# Inferring molecular size from edge roughness

A polymer resist line is modelled as a stack of layers of removable blocks. Three films have the same thickness $t$ = 40 nm but different molar mass $M$. The table gives $\sigma$, the rms deviation of one thickness-averaged edge from its nominal position. The values are made for this exercise and rounded as data are.

| Film | $M$ (kg/mol) | $\sigma$ (nm) |
|---|---|---|
| 1 | 2.5 | 0.133 |
| 2 | 10 | 0.361 |
| 3 | 40 | 1.02 |

Each $\sigma$ has an independent relative standard error $u$ = 3 %, rounding included. The shared thickness has a relative standard error $u_t$ = 1 %, independent of the others.

**Task:** find the block size $d_0$ at $M_0=M_2$ and the exponent $\nu$ in

$$d=d_0\,(M/M_0)^{\nu}.$$

## Premises

- Each block is a cube whose side $d$ is taken as the size of one molecule. Neighbouring molecules may interpenetrate, so the mass in a block need not equal that of one molecule, and $\nu$ is left free.
- A film contains $N=t/d$ complete layers, with $N$ a whole number.
- Each layer's lattice has its own lateral offset, uniform over one period $d$ and independent of the other layers.
- A block is removed if its centre lies at $x<0$ and kept if its centre lies at $x\ge 0$. The nominal edge is $x=0$.

## Step 1: one layer

**Predict:** over what interval does the edge of a single layer wander?

The first kept block has its centre at $c$, uniform in $0\le c<d$. Its exposed face is the layer's edge, at $e=c-d/2$. Hence $e$ is uniform between $-d/2$ and $d/2$, with mean zero and variance

$$\langle e^2\rangle=\frac1d\int_{-d/2}^{d/2}e^2\,de=\frac{d^2}{12}.$$

## Step 2: the whole film

**Predict:** does averaging over $N$ layers divide the variance by $N$ or by $N^2$?

The averaged edge is $\bar e=(1/N)\sum_j e_j$. Independence removes the cross terms, leaving $N$ equal terms with prefactor $1/N^2$:

$$\sigma^2=\frac{1}{N^2}\,N\,\frac{d^2}{12}=\frac{d^2}{12N}=\frac{d^3}{12\,t}.$$

One factor $d$ in the cube comes from the layer count, and the other two come from the lateral step.

## Step 3: make the problem linear

**Predict:** what slope does $\ln\sigma$ have against $\ln M$?

Inserting the power law for $d$ gives

$$\ln\sigma=a+b\,\ln\frac{M}{M_0},\qquad b=\frac{3\nu}{2},\qquad e^{2a}=\frac{d_0^3}{12\,t}.$$

The molar masses have equal ratios, so the abscissas are $-L,\,0,\,L$ with $L=\ln(M_3/M_2)$. To first order, each $\ln\sigma$ has standard error $u$, so the three points carry equal weight. Least squares then gives

$$b=\frac{\ln(\sigma_3/\sigma_1)}{2L},\qquad a=\frac{\ln\sigma_1+\ln\sigma_2+\ln\sigma_3}{3}.$$

Here $\sigma$ is measured in a fixed length unit, and $e^a$ is the geometric mean of the three values.

## Step 4: infer the parameters

**Try it** before reading on: compute $b$, then $\nu$, then $d_0$.

The slope is $b$ = 0.735, so

$$\nu=\frac{2b}{3}$$

equals 0.490. The geometric mean is 0.366 nm, and

$$d_0=\left(12\,t\,e^{2a}\right)^{1/3}$$

equals 4.01 nm.

## Step 5: carry the errors through

**Predict:** which parameter is unaffected by the thickness error?

Since all films share $t$, it cancels from the slope. The formula for $b$ contains two independent logarithms, so its standard error is $\sqrt2\,u/(2L)$. Therefore

$$u_\nu=\frac{\sqrt2\,u}{3L}.$$

The mean $a$ has standard error $u/\sqrt3$. From $\ln d_0=(\ln 12+\ln t+2a)/3$, first-order propagation gives

$$\frac{u_{d_0}}{d_0}=\frac13\sqrt{u_t^2+\frac{4u^2}{3}}.$$

The results, with one standard error, are:

- $\nu$ = 0.490 ± 0.010
- $d_0$ = (4.01 ± 0.05) nm

## Step 6: test the model against the data

Three points and two fitted parameters leave one check.

**Predict:** what combination of the logarithms vanishes for a perfect power law?

It is

$$r=\ln\sigma_2-\tfrac12(\ln\sigma_1+\ln\sigma_3),$$

with standard error $u\sqrt{1+\tfrac14+\tfrac14}=u\sqrt{3/2}$. The data give $r$ = -0.020 with standard error 0.037. The deviation is smaller than one standard error, so the data are consistent with the power law.

The molar mass $M$ is varied at fixed thickness $t$ = 40 nm in the plot, which shows the roughness $\sigma$ of the three films and the fitted power law on logarithmic axes. The fit is a straight line of slope $b$ = 0.735, and all three data points lie close to it.

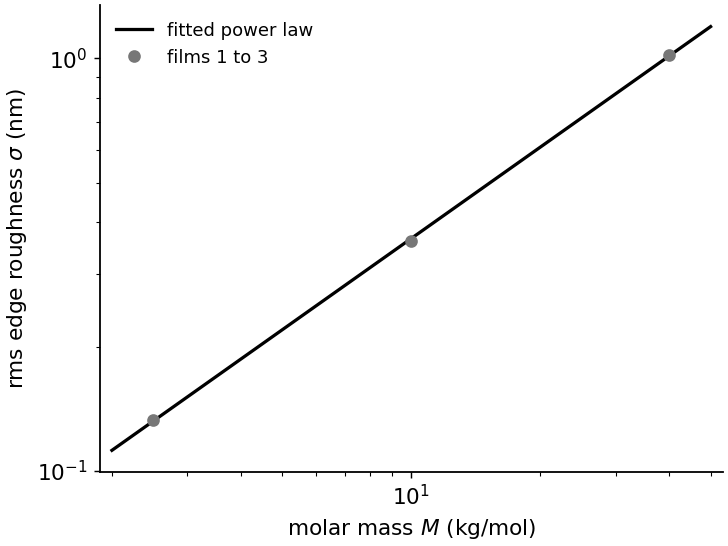

The fit treated $d_0$ as continuous, so the whole-layer premise provides a second check. For film 2,

$$N=\frac{t}{d_0}=\left(\frac{t^2}{12\,e^{2a}}\right)^{1/3},\qquad \frac{u_N}{N}=\frac23\sqrt{u_t^2+\frac{u^2}{3}}.$$

This gives $N$ = 9.99 ± 0.13. The whole number 10 lies within one standard error, while 9 and 11 each lie more than five standard errors away.

Within these premises, the rms roughness therefore scales as $M^{3\nu/2}$, with the inferred exponent 0.735 ± 0.015.